\section*{The Rubinstein--Shtilman extended space charge layer}

A flat film of the wiring metal copper is the cathode of a model cell and lies at $x=0$. The electrolyte holds cations of charge $+ze$ and anions of charge $-ze$. A reservoir plane at $x=L$ keeps both at the number density $c_0$. Cations are discharged at the copper, anions do not react, the solvent is at rest, and the state is steady.

\subsection*{Conventions and goal}

The cations have diffusion coefficient $D$, the solution has absolute permittivity $\varepsilon$, and the temperature is $T$. The current density $j$ is counted positive toward the cathode. With the potential $\phi$, the symbol $E=d\phi/dx$ denotes the field strength toward the cathode, which is minus the $x$ component of the field. The Debye length is defined by
\begin{equation}
\lambda_D^2=\frac{\varepsilon kT}{2z^2e^2c_0}.
\label{debye}
\end{equation}

Above the limiting current the solution splits at a plane $x_0$. Between $x_0$ and $L$ it is neutral; between $0$ and $x_0$ lies the extended space charge layer. The voltage $V>0$ is the rise of $\phi$ from $0$ to $x_0$. The plane $x=0$ is placed at the outer edge of any thinner layer attached to the metal, so the voltage across such a layer is not part of $V$.

The goal is to show that $E^2$ is proportional to $x_0-x$ in the layer, and that
\begin{equation}
\left(\frac{x_0}{L}\right)^3=\frac98\left(\frac{\lambda_D}{L}\right)^2\left(\frac{zeV}{kT}\right)^2\frac{j_{\rm lim}}{j},
\qquad
\frac{j}{j_{\rm lim}}=\frac{1}{1-x_0/L}.
\label{goal}
\end{equation}

\section*{Route one: two zones joined at a plane}

\subsection*{The neutral zone}

For $x_0<x<L$ set $c_+=c_-=c$. The Nernst--Planck equations for a cation flux toward the cathode and for anions at rest are
\begin{equation}
j=zeD\left(\frac{dc}{dx}+\frac{ze}{kT}\,cE\right),
\qquad
0=\frac{dc}{dx}-\frac{ze}{kT}\,cE.
\label{np}
\end{equation}

\textbf{Predict.} The second equation fixes the migration term. What share of the cation current is then carried by diffusion?

\textbf{Answer.} One half. The migration term equals $dc/dx$, so
\begin{equation}
j=2zeD\,\frac{dc}{dx}.
\end{equation}
The concentration is therefore a straight line. With $c(x_0)=0$ and $c(L)=c_0$,
\begin{equation}
j=\frac{2zeDc_0}{L-x_0}.
\label{neutral}
\end{equation}
The limiting current is the value at which the line reaches zero at the cathode itself, $x_0=0$:
\begin{equation}
j_{\rm lim}=\frac{2zeDc_0}{L}.
\label{jlim}
\end{equation}
Dividing (\ref{neutral}) by (\ref{jlim}) gives the second relation in (\ref{goal}). A current above $j_{\rm lim}$ thus requires $x_0>0$.

\subsection*{The charged zone}

For $0<x<x_0$ take cations alone and let them move by migration alone. Current and Poisson equation become
\begin{equation}
j=\frac{z^2e^2D}{kT}\,c_+E,
\qquad
\varepsilon\frac{dE}{dx}=-ze\,c_+.
\label{mig}
\end{equation}
The minus sign follows from $E=d\phi/dx$: positive charge makes $E$ fall with distance from the cathode.

\textbf{Predict.} Eliminate $c_+$. Which power of $E$ will have a constant slope?

\textbf{Answer.} The square, because
\begin{equation}
j=-\frac{zeD\varepsilon}{kT}\,E\frac{dE}{dx}
=-\frac{zeD\varepsilon}{2kT}\,\frac{dE^2}{dx}.
\end{equation}
With the joining condition $E(x_0)=0$, integration gives
\begin{equation}
E^2=\frac{2jkT}{zeD\varepsilon}\,(x_0-x).
\label{e2}
\end{equation}

The voltage is the integral of the positive root:
\begin{equation}
V=\int_0^{x_0}E\,dx=\frac23\left(\frac{2jkT}{zeD\varepsilon}\right)^{1/2}x_0^{3/2}.
\end{equation}
Squaring and solving for the current gives a law of Mott--Gurney form, with the mobility $zeD/kT$:
\begin{equation}
j=\frac98\,\varepsilon\,\frac{zeD}{kT}\,\frac{V^2}{x_0^3}.
\label{mg}
\end{equation}

\textbf{Predict.} Write $j=(j/j_{\rm lim})\,j_{\rm lim}$ and insert (\ref{jlim}). Which properties of the cations drop out?

\textbf{Answer.} The diffusion coefficient and the charge, since both currents are proportional to their product $zeD$. What remains is
\begin{equation}
x_0^3=\frac98\,\frac{\varepsilon L}{2c_0kT}\,V^2\,\frac{j_{\rm lim}}{j}.
\end{equation}
By (\ref{debye}), $\varepsilon/(2c_0kT)=\lambda_D^2(ze/kT)^2$. Division by $L^3$ yields the first relation in (\ref{goal}).

\section*{Route two: one equation for the whole cell}

This route keeps both ions, diffusion and migration everywhere, and lets the small ratio $\lambda_D/L$ select the zones.

\subsection*{Scaled equations}

Define
\begin{equation}
s=\frac{x}{L},\quad n_\pm=\frac{c_\pm}{c_0},\quad
f=\frac{zeL}{kT}E,\quad \delta=\frac{\lambda_D}{L},\quad
J=\frac{j}{j_{\rm lim}},\quad v=\frac{zeV}{kT},
\end{equation}
where $j_{\rm lim}$ stands for the combination $2zeDc_0/L$. With a prime for $d/ds$, the transport and Poisson equations are
\begin{equation}
n_+'+n_+f=2J,\qquad n_-'-n_-f=0,\qquad n_+-n_-=-2\delta^2f'.
\label{pnp}
\end{equation}

\textbf{Predict.} Add the two transport equations and use the third. Can the sum be integrated without knowing $f$?

\textbf{Answer.} Yes. With $S=n_++n_-$ the sum is $S'-2\delta^2ff'=2J$, in which every term is a derivative. Hence
\begin{equation}
S=\delta^2f^2+2J(s-s_0),
\label{stress}
\end{equation}
where $s_0$ is the constant of integration. This is a force balance: $S$ represents the osmotic pressure and $\delta^2f^2$ the electric stress.

Subtracting the anion equation from the cation equation gives $-2\delta^2f''+fS=2J$. Inserting (\ref{stress}) leaves one equation for the field,
\begin{equation}
2\delta^2f''=\delta^2f^3+2J(s-s_0)f-2J.
\label{master}
\end{equation}

\subsection*{The two branches}

Let $\delta\to0$ at fixed $J$ and $s_0$, with $0<s_0<1$, and first drop the term with $f''$. Then $fS=2J$. Since $S$ is a sum of concentrations, it cannot be negative, so $f>0$. The remaining condition is
\begin{equation}
f\left[\delta^2f^2+2J(s-s_0)\right]=2J.
\label{cubic}
\end{equation}
Its bracket must be positive. Where it is, the left side rises with $f$ from zero without bound, so there is one positive root at each $s$.

\textbf{Predict.} How does this root scale with $\delta$ on each side of $s_0$?

\textbf{Answer.} For $s>s_0$ it stays finite: $f\to1/(s-s_0)$, and (\ref{stress}) gives $S\to2J(s-s_0)$. For $s<s_0$ the bracket can be positive only if $\delta^2f^2>2J(s_0-s)$. Writing (\ref{cubic}) for the product $\delta f$ puts $2J\delta$ on the right, which vanishes in the limit. The bracket must therefore tend to zero:
\begin{equation}
f\to\frac{\sqrt{2J(s_0-s)}}{\delta},\qquad s<s_0.
\label{branch}
\end{equation}
So $f^2$ is linear in distance, and $s_0$ marks the edge of the layer, $s_0=x_0/L$.

The dropped term can now be checked. On these branches $2\delta^2f''$ is of order $\delta$ for $s<s_0$ and of order $\delta^2$ for $s>s_0$, while $2J$ stays fixed. Around $s_0$ all terms of (\ref{master}) are comparable when $s-s_0$ is of order $\delta^{2/3}$ and $f$ of order $\delta^{-2/3}$. The voltage of this transition, in units of $kT/ze$, is the product of the two and is of order one.

\subsection*{Current and voltage}

At the reservoir $S=2$ and $f$ is finite, so (\ref{stress}) becomes $2=2J(1-s_0)$ in the limit. This is the second relation in (\ref{goal}).

The layer voltage follows from (\ref{branch}):
\begin{equation}
v=\int_0^{s_0}f\,ds=\frac{2\sqrt{2J}}{3\delta}\,s_0^{3/2}.
\label{vlayer}
\end{equation}
It is of order $1/\delta$ and so outgrows the transition voltage as $\delta\to0$. Squaring (\ref{vlayer}) gives
\begin{equation}
s_0^3=\frac98\,\frac{\delta^2v^2}{J},
\end{equation}
which is the first relation in (\ref{goal}).

\subsection*{What happened to anions and diffusion?}

The anion equation makes $n_-$ fall toward the cathode as the exponential of minus the integral of $f$. Inside the layer that integral is of order $1/\delta$, so cations alone remain in the limit, with $n_+=2J/f$.

\textbf{Predict.} Compare cation diffusion with migration at $s=0$. Which single quantity sets the ratio?

\textbf{Answer.} The scaled voltage. Equations (\ref{branch}) and (\ref{vlayer}) give
\begin{equation}
\left.\frac{n_+'}{n_+f}\right|_{s=0}=\frac{\delta}{2\sqrt{2J}\,s_0^{3/2}}=\frac{1}{3v}.
\label{ratio}
\end{equation}
Route two thus delivers what route one took as its starting point.

\section*{A worked model cell}

Combining the two relations in (\ref{goal}) gives
\begin{equation}
y^3=K(1-y),\qquad y=\frac{x_0}{L},\qquad K=\frac98\,\delta^2v^2.
\label{close}
\end{equation}
The left side rises and the right side falls on $0<y<1$, so there is one root in that interval.

Take $z=2$, $T=300$ K, $L=0.02$ mm, a salt concentration of 10 mol/m$^3$ and $V=2$ V. The relative permittivity 40 and the diffusion coefficient 0.0005 mm$^2$/s are assumed model parameters. They give $\lambda_D=1.09$ nm and $j_{\rm lim}=96.5$ A/m$^2$. The root of (\ref{close}) gives $x_0=849$ nm, $j/j_{\rm lim}=1.04$ and $j=101$ A/m$^2$. By (\ref{ratio}), migration at $x=0$ is 464 times diffusion.

\textbf{Predict.} Double $V$. Does $x_0$ grow by the factor $4^{1/3}$?

\textbf{Answer.} By less. $K$ grows fourfold, but $1-y$ shrinks as $y$ rises. In this model the factor is 1.57, compared with $4^{1/3}=1.59$.

The plot below shows $j/j_{\rm lim}$ from (\ref{close}) and (\ref{goal}) against $V$ for three salt concentrations, with $z=2$, $T=300$ K, $L=0.02$ mm and relative permittivity 40 held fixed. The current keeps rising above its limiting value as the voltage grows. The relative excess is larger in the more dilute solution, where the Debye length is longer.

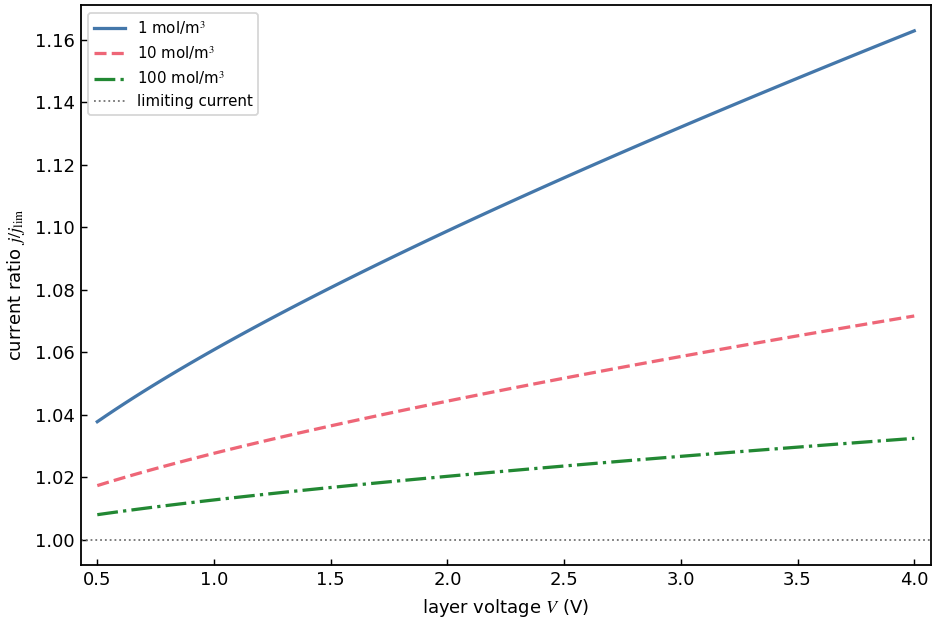

\section*{What each route assumes}

\textbf{Both routes} assume a steady, one-dimensional state, a symmetric salt, ideal Nernst--Planck transport with constant $D$ and $\varepsilon$, a solvent at rest, no anion flux, and fixed concentrations at $x=L$.

\textbf{Route one} also assumes the division into zones: neutrality beyond $x_0$, cations and migration alone before it, and $c=0$ and $E=0$ at the joining plane on the respective sides.

\textbf{Route two} assumes none of these zone properties. It assumes instead that $\delta\to0$ at fixed $J>1$, that (\ref{master}) has a solution following the two branches, and that this solution joins them through a transition with the scaling stated above. At $x=0$ it takes the cation concentration that belongs to (\ref{branch}) as the boundary value. Its results are the leading terms in this limit.